# Near-linear dependence and canonical orthogonalisation

**Conventions.** The basis functions $\varphi_1,\dots,\varphi_n$ are real, normalised and linearly independent. Their matrices are $S_{ij}=\langle\varphi_i|\varphi_j\rangle$ and $H_{ij}=\langle\varphi_i|\hat H|\varphi_j\rangle$, both real and symmetric. Linear variation gives $Hc=ESc$, with roots numbered upwards, $E_1\le E_2\le\dots\le E_n$. Energies are in hartree and lengths in bohr, so all quantities below are pure numbers. For a symmetric matrix $A$, $\|A\|$ is the largest absolute eigenvalue, hence $|x^TAx|\le\|A\|\,x^Tx$.

## Problem 1. Reduction to standard form

Let $SU=Us$, with $U$ orthogonal and $s$ the diagonal matrix of eigenvalues of $S$. Show that $X=Us^{-1/2}$ turns $Hc=ESc$ into an ordinary eigenvalue problem with the same roots. How long can the coefficient vector of a normalised state be?

**Solution.** For any $v\neq0$,

$$v^TSv=\Big\|\sum_i v_i\varphi_i\Big\|^2>0,$$

because the functions are linearly independent. All eigenvalues $s_i$ are therefore positive, and $s^{-1/2}$ exists. Then

$$X^TSX=s^{-1/2}U^TSU\,s^{-1/2}=s^{-1/2}s\,s^{-1/2}=1 .$$

Put $c=Xc'$ and multiply $Hc=ESc$ from the left by $X^T$:

$$H'c'=Ec',\qquad H'=X^THX .$$

Since $X$ is invertible, the step can be reversed, and both problems have the same $n$ roots.

A normalised state has $c^TSc=1$. The smallest eigenvalue $s_{\min}$ obeys $s_{\min}\,c^Tc\le c^TSc$, so

$$c^Tc\le\frac1{s_{\min}} .$$

Equality holds for the column of $X$ that belongs to $s_{\min}$. A small $s_{\min}$ thus means that a normalised function can be a difference of large contributions.

## Problem 2. Two functions

Two functions have overlap $S_{12}=S$ with $0\le S<1$, equal diagonal elements $H_{11}=H_{22}=\alpha$ and coupling $H_{12}=\beta$. Find $X$ and the roots.

**Solution.** The eigenvectors of the overlap matrix are $(1,1)^T/\sqrt2$ and $(1,-1)^T/\sqrt2$, with eigenvalues $1+S$ and $1-S$. Hence $s_{\min}=1-S$ and

$$X=\begin{pmatrix}\dfrac1{\sqrt{2(1+S)}}&\dfrac1{\sqrt{2(1-S)}}\\ \dfrac1{\sqrt{2(1+S)}}&-\dfrac1{\sqrt{2(1-S)}}\end{pmatrix}.$$

The same two vectors diagonalise $H$, with eigenvalues $\alpha\pm\beta$. Therefore $H'$ is diagonal, and its elements are

$$E_+=\frac{\alpha+\beta}{1+S},\qquad E_-=\frac{\alpha-\beta}{1-S}.$$

As $S\to1$ the denominator of $E_-$ vanishes. A finite limit of $E_-$ requires that $\alpha-\beta$ vanish at least as fast as $1-S$. An error in either difference is divided by a small number.

## Problem 3. How integral errors move the roots

The computed matrices are $H+\delta H$ and $S+\delta S$, both symmetric, with $\|\delta H\|\le d$ and $\|\delta S\|\le d$. Let $d<s_{\min}/2$. Show that every root obeys

$$|E_k'-E_k|\le\frac{d\,(1+|E_k|)}{s_{\min}-d}. $$

**Solution.** Define the two Rayleigh quotients

$$r(x)=\frac{x^THx}{x^TSx},\qquad r'(x)=\frac{x^T(H+\delta H)x}{x^T(S+\delta S)x}.$$

For a unit vector $x$ the second denominator is at least $s_{\min}-d>0$. Because $x^THx=r(x)\,x^TSx$, subtraction gives

$$r'(x)-r(x)=\frac{x^T\delta H\,x-r(x)\,x^T\delta S\,x}{x^T(S+\delta S)x}.$$

With $\eta=d/(s_{\min}-d)$ it follows that

$$r-\eta(1+|r|)\;\le\; r'\;\le\; r+\eta(1+|r|).$$

The condition $d<s_{\min}/2$ makes $\eta<1$, so both outer expressions are increasing functions of $r$.

The Courant–Fischer theorem, carried over to $Hc=ESc$ by $c=Xc'$, states

$$E_k=\min_{\dim V=k}\ \max_{x\in V,\,x\ne0} r(x),$$

and likewise for $E_k'$ with $r'$. An increasing function can be taken outside the maximum and the minimum. The inequalities for $r'$ therefore become

$$E_k-\eta(1+|E_k|)\le E_k'\le E_k+\eta(1+|E_k|),$$

which is the claim. To first order in $d$ the bound is $d(1+|E_k|)/s_{\min}$.

If instead each matrix element is known to within $d_0$, every absolute row sum of the error matrix is at most $nd_0$. This sum bounds the norm, so $d=nd_0$ may be used.

## Problem 4. The bound is reached

Take the two functions of Problem 2 and suppose $E_-\ge0$. The coupling is computed as $\beta-d$ and the overlap as $S+d$, while the diagonal elements have no error. Find the shift of $E_-$.

**Solution.** Each error matrix has zeros on its diagonal and $\pm d$ off it. Its eigenvalues are $d$ and $-d$, so its norm is $d$. The symmetry of the two functions is kept, and the formula of Problem 2 gives

$$E_-'=\frac{\alpha-\beta+d}{1-S-d}.$$

Insert $\alpha-\beta=E_-(1-S)$:

$$E_-'-E_-=\frac{E_-(1-S)+d-E_-(1-S-d)}{1-S-d}=\frac{d\,(1+E_-)}{s_{\min}-d}.$$

This equals the bound of Problem 3. No smaller bound can hold for all errors of norm $d$. For $E_-<0$ the choice $\beta+d$, $S+d$ gives the same magnitude with a negative sign.

## Problem 5. Two s Gaussians on one centre

The functions are $\varphi_a=(2a/\pi)^{3/4}e^{-ar^2}$ and $\varphi_b=(2b/\pi)^{3/4}e^{-br^2}$. Express $S$ and $s_{\min}$ by $t=\ln(a/b)$. Evaluate $s_{\min}$ for $a/b$ = 1.2, and find the ratio above 1 at which $s_{\min}$ = 0.01.

**Solution.** The Gaussian integral over all space is $(\pi/(a+b))^{3/2}$, so

$$S=\left(\frac{2a}\pi\right)^{3/4}\left(\frac{2b}\pi\right)^{3/4}\left(\frac{\pi}{a+b}\right)^{3/2}=\left(\frac{2\sqrt{ab}}{a+b}\right)^{3/2}.$$

Division of numerator and denominator by $\sqrt{ab}$ gives $2/(e^{t/2}+e^{-t/2})$ inside the bracket. Hence

$$S=\operatorname{sech}^{3/2}(t/2).$$

From $\operatorname{sech}(t/2)=1-t^2/8+O(t^4)$ follows

$$s_{\min}=1-S=\frac{3t^2}{16}+O(t^4).$$

For the given ratio the full formula yields $s_{\min}$ = 0.006205, and the leading term yields 0.006233.

For a prescribed $s_{\min}$, solve $\operatorname{sech}(t/2)=(1-s_{\min})^{2/3}$:

$$\frac ab=\exp\!\left[2\operatorname{arcosh}\,(1-s_{\min})^{-2/3}\right].$$

The required ratio is 1.261. Exponents closer together than this give a smaller $s_{\min}$, because $\operatorname{sech}(t/2)$ falls as $|t|$ grows.

## Problem 6. What the weak combination becomes

Let $\varphi_\lambda$ be a family of real normalised functions, differentiable in $\lambda$ in the sense of the mean square, with derivative $\dot\varphi_\lambda\ne0$. The basis consists of $\varphi_\lambda$ and $\varphi_{\lambda+\delta}$. Find $s_{\min}$ and the normalised difference function for $\delta\to0^+$. Check the Gaussian result.

**Solution.** Differentiability means

$$\varphi_{\lambda+\delta}-\varphi_\lambda=\delta\,\dot\varphi_\lambda+o(\delta).$$

The squared norm of the left side is $2-2S$. Since $S\to1$ and $s_{\min}=1-S$ for small $\delta$,

$$s_{\min}=\frac{\delta^2}{2}\,\|\dot\varphi_\lambda\|^2+o(\delta^2).$$

Division of the difference by its norm gives

$$\frac{\varphi_{\lambda+\delta}-\varphi_\lambda}{\sqrt{2(1-S)}}\longrightarrow\frac{\dot\varphi_\lambda}{\|\dot\varphi_\lambda\|}.$$

Two nearly equal functions therefore span nearly the same space as one function and its derivative. Differentiation of $\langle\varphi_\lambda|\varphi_\lambda\rangle=1$ gives $\langle\varphi_\lambda|\dot\varphi_\lambda\rangle=0$, so these two are orthogonal.

For the Gaussians take $\lambda=\ln a$. Then $\dot\varphi=(\tfrac34-ar^2)\varphi$. In the density $\varphi^2$ each coordinate has variance $1/(4a)$, and its square has variance $1/(8a^2)$. The three independent coordinates give

$$\langle ar^2\rangle=\tfrac34,\qquad \|\dot\varphi\|^2=a^2\cdot\frac{3}{8a^2}=\frac38 .$$

With $\delta=|t|$ this is $s_{\min}\simeq3t^2/16$, as in Problem 5.

## Problem 7. Deleting weak combinations

Columns of $U$ with $s_i<\tau$ are deleted. The $m$ retained columns form $U_m$, and their eigenvalues form $s_m$. How do the new roots $\tilde E_k$ compare with $E_k$, and what replaces the error bound?

**Solution.** Use $X_m=U_ms_m^{-1/2}$. As in Problem 1, $X_m^TSX_m=1$, and the $m$ roots are the eigenvalues of $X_m^THX_m$.

The Courant–Fischer minimum now runs over those $k$-dimensional spaces that lie within the retained space. A minimum over fewer candidates cannot be lower, so

$$\tilde E_k\ge E_k,\qquad k=1,\dots,m .$$

Keep $U_m$ fixed while the integrals acquire errors. The projected error matrices $U_m^T\delta H\,U_m$ and $U_m^T\delta S\,U_m$ still have norms of at most $d$. The proof of Problem 3 applies to the retained problem and gives

$$|\tilde E_k'-\tilde E_k|\le\frac{d\,(1+|\tilde E_k|)}{\tilde s-d},$$

where $\tilde s\ge\tau$ is the smallest retained eigenvalue and $d<\tilde s/2$.

Deletion exchanges sensitivity to errors for a smaller variational space. It also removes $n-m$ roots. For the two functions of Problem 2, the deleted root is $E_-$, while $E_+$ stays unchanged because $H'$ is diagonal.

## Problem 8. The matrices of H₂⁺

Two fixed protons A and B are a distance $R$ apart. The electronic Hamiltonian, without the repulsion $1/R$ of the protons, is

$$\hat H=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}.$$

The basis is $\varphi_A=\pi^{-1/2}e^{-r_A}$ and $\varphi_B=\pi^{-1/2}e^{-r_B}$. Find both roots as functions of $R$.

**Solution.** Use $\xi=(r_A+r_B)/R$, $\zeta=(r_A-r_B)/R$ and the azimuth, with volume element $(R^3/8)(\xi^2-\zeta^2)\,d\xi\,d\zeta\,d\phi$. The overlap is

$$S=\frac{R^3}{4}\int_1^\infty\!d\xi\int_{-1}^1\!d\zeta\;e^{-R\xi}(\xi^2-\zeta^2)=e^{-R}\left(1+R+\frac{R^2}{3}\right).$$

With $r_B=R(\xi-\zeta)/2$, the exchange-type integral is

$$K=\langle\varphi_A|r_B^{-1}|\varphi_B\rangle=\frac{R^2}{2}\int_1^\infty\!d\xi\int_{-1}^1\!d\zeta\;e^{-R\xi}(\xi+\zeta)=e^{-R}(1+R).$$

For $J=\langle\varphi_A|r_B^{-1}|\varphi_A\rangle$, Newton's shell theorem applies to the spherical density around A:

$$J=\frac1R\int_0^R4r^2e^{-2r}dr+\int_R^\infty4r\,e^{-2r}dr=\frac1R-e^{-2R}\left(1+\frac1R\right).$$

Each orbital is an eigenfunction of its own atomic Hamiltonian with energy $-\tfrac12$. The other nucleus adds its attraction, so

$$\alpha=-\tfrac12-J,\qquad \beta=-\tfrac12S-K .$$

Problem 2 then gives the even and odd roots

$$E_g=-\frac12-\frac{J+K}{1+S},\qquad E_u=-\frac12-\frac{J-K}{1-S}.$$

## Problem 9. The limit R → 0

Find the limits of both roots, the leading form of $s_{\min}$, and the function that belongs to the odd root. Verify its energy directly.

**Solution.** Expansion of the three integrals gives

$$S=1-\frac{R^2}{6}+O(R^4),$$

$$J=1-\frac{2R^2}{3}+\frac{2R^3}{3}+O(R^4),\qquad K=1-\frac{R^2}{2}+\frac{R^3}{3}+O(R^4).$$

Hence $s_{\min}=R^2/6+O(R^4)$ and $J-K=-R^2/6+R^3/3+O(R^4)$. The roots become

$$E_g\to-\frac32,\qquad E_u=\frac12-2R+O(R^2).$$

The odd root stays finite although numerator and denominator both vanish.

Problem 6 identifies its function. Displacing a 1s orbital along $z$ by $R$ gives the derivative $-\partial_z\varphi=\cos\theta\,\varphi$, whose squared norm is $\langle\cos^2\theta\rangle=\tfrac13$. This reproduces $s_{\min}\simeq R^2/6$. The normalised limit is, up to sign,

$$\varphi_u=\sqrt{\frac3\pi}\,\cos\theta\,e^{-r}.$$

It has p symmetry. At $R=0$ the electron sees a nuclear charge of 2. With radial factor $f=e^{-r}$ and $l=1$ the energy is

$$E=\frac{\tfrac12\int_0^\infty(r^2f'^2+2f^2)\,dr-2\int_0^\infty rf^2\,dr}{\int_0^\infty r^2f^2\,dr}=\frac{\tfrac58-\tfrac12}{\tfrac14}=\frac12,$$

in agreement with the limit of $E_u$.

The one-electron levels for nuclear charge 2 are $-2/n^2$. The two lowest levels are $-2$ and $-\tfrac12$, and the limiting roots $-\tfrac32$ and $\tfrac12$ lie above them, as linear variation requires.

## Problem 10. Errors and deletion in H₂⁺

The error matrices have norm at most $d$ = 10⁻⁶. Give the bound on the shift of $E_u$ at $R$ = 1 and $R$ = 0.1. Then apply a deletion threshold $\tau$ = 10⁻⁴: below which distance does the odd root disappear, and how sensitive is the remaining root?

**Solution.** Insert $s_{\min}=1-S$ and $E_u$ into the bound of Problem 3:

| $R$ | $s_{\min}$ | $E_g$ | $E_u$ | Bound on shift of $E_u$ |
|---|---|---|---|---|
| 1 | 0.142 | −1.288 | −0.4546 | 1.03 × 10⁻⁵ |
| 0.1 | 0.00166 | −1.495 | 0.3176 | 7.93 × 10⁻⁴ |

From the first row to the second the bound grows by a factor of 77.2. For small $R$, and with $d\ll R^2$, the leading form is

$$\frac{d\,(1+\tfrac12)}{R^2/6}=\frac{9d}{R^2}.$$

At $R$ = 0.1 this gives 9.00 × 10⁻⁴. The bound in the second row is reached when $\beta$ is too low by $d$ and $S$ too high by $d$, as Problem 4 shows for a positive root.

The odd combination is deleted when $1-S<\tau$. The equation $1-S(R)=\tau$ has the solution $R$ = 0.02450, and the leading form $\sqrt{6\tau}$ gives 0.02449. Below this distance one root remains. It is $E_g$, unchanged by the deletion.

The retained eigenvalue is $1+S$, which tends to 2. The bound of Problem 7 tends to

$$\frac{d\,(1+\tfrac32)}{2-d}=\frac{5d}{4}+O(d^2).$$

The near-dependence therefore leaves the retained even root well determined. The information that is sensitive to errors belongs to the odd, excited root.

## Problem 11. The best distance for the odd limit

The limit $E_u(0)=\tfrac12$ is to be estimated from one calculation at finite $R$ with integral errors of norm at most $d$. Which $R$ minimises the error bound for small $d$? Evaluate it for $d$ = 10⁻⁶, and compare with the threshold of Problem 10.

**Solution.** Two contributions add up. The finite distance changes the root by $2R$ in magnitude, and the integral errors change it by up to $9d/R^2$. To leading order the total is bounded by

$$B(R)=2R+\frac{9d}{R^2}.$$

The condition $B'(R)=2-18d/R^3=0$ gives

$$R_*=(9d)^{1/3},\qquad B(R_*)=2R_*+\frac{R_*^3}{R_*^2}=3\,(9d)^{1/3}.$$

The second derivative $54d/R^4$ is positive, so this is the minimum. As $d\to0$, both $R_*$ and $d/s_{\min}\simeq6d/R_*^2$ vanish as $d^{1/3}$, which justifies the leading terms.

For the given $d$, $R_*$ = 0.0208 and $B(R_*)$ = 0.0624. The unexpanded sum of $|E_u(R_*)-\tfrac12|$ and the bound of Problem 3 is 0.0613.

At which distance do the two contributions together give the smallest error bound? The plot shows the unexpanded sum, its two parts and the leading form $B(R)$ against $R$ for $d$ = 10⁻⁶, with the deletion limit for $\tau$ = 10⁻⁴ marked. The integral errors dominate at small $R$ and the finite distance at large $R$; below the deletion limit, the sum reaches its minimum close to $R_*$.

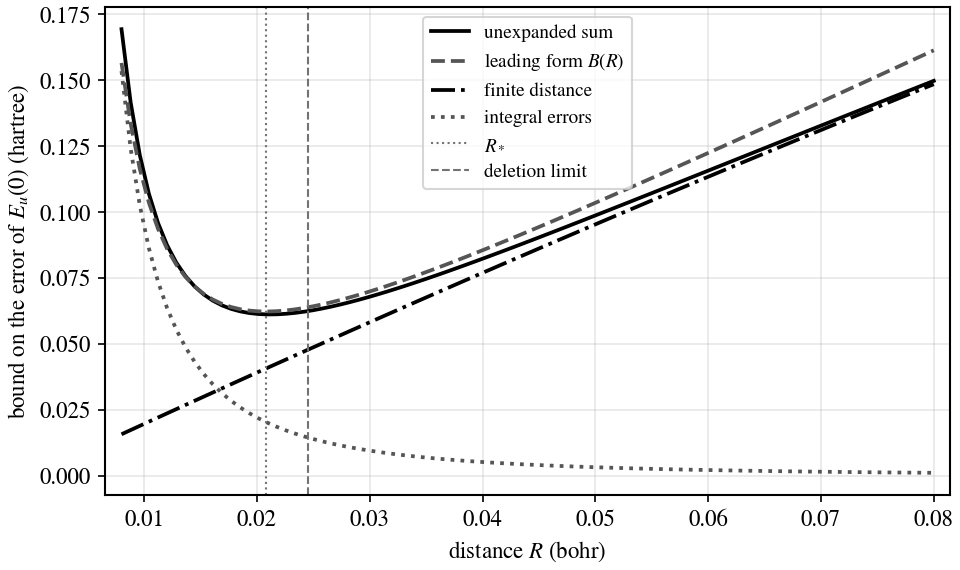

At this distance $s_{\min}$ = 7.21 × 10⁻⁵, which is below the threshold $\tau$ = 10⁻⁴. That threshold would delete the root whose limit is sought. To retain it at $R_*$, the threshold must satisfy

$$\tau\le1-S(R_*)\simeq\frac{(9d)^{2/3}}{6}.$$

The two 1s orbitals thus supply the odd state at small $R$ through their difference, with an amplification $9/R^2$ of the integral errors. Canonical orthogonalisation displays this factor through $s_{\min}\simeq R^2/6$, and the threshold decides whether the root is kept.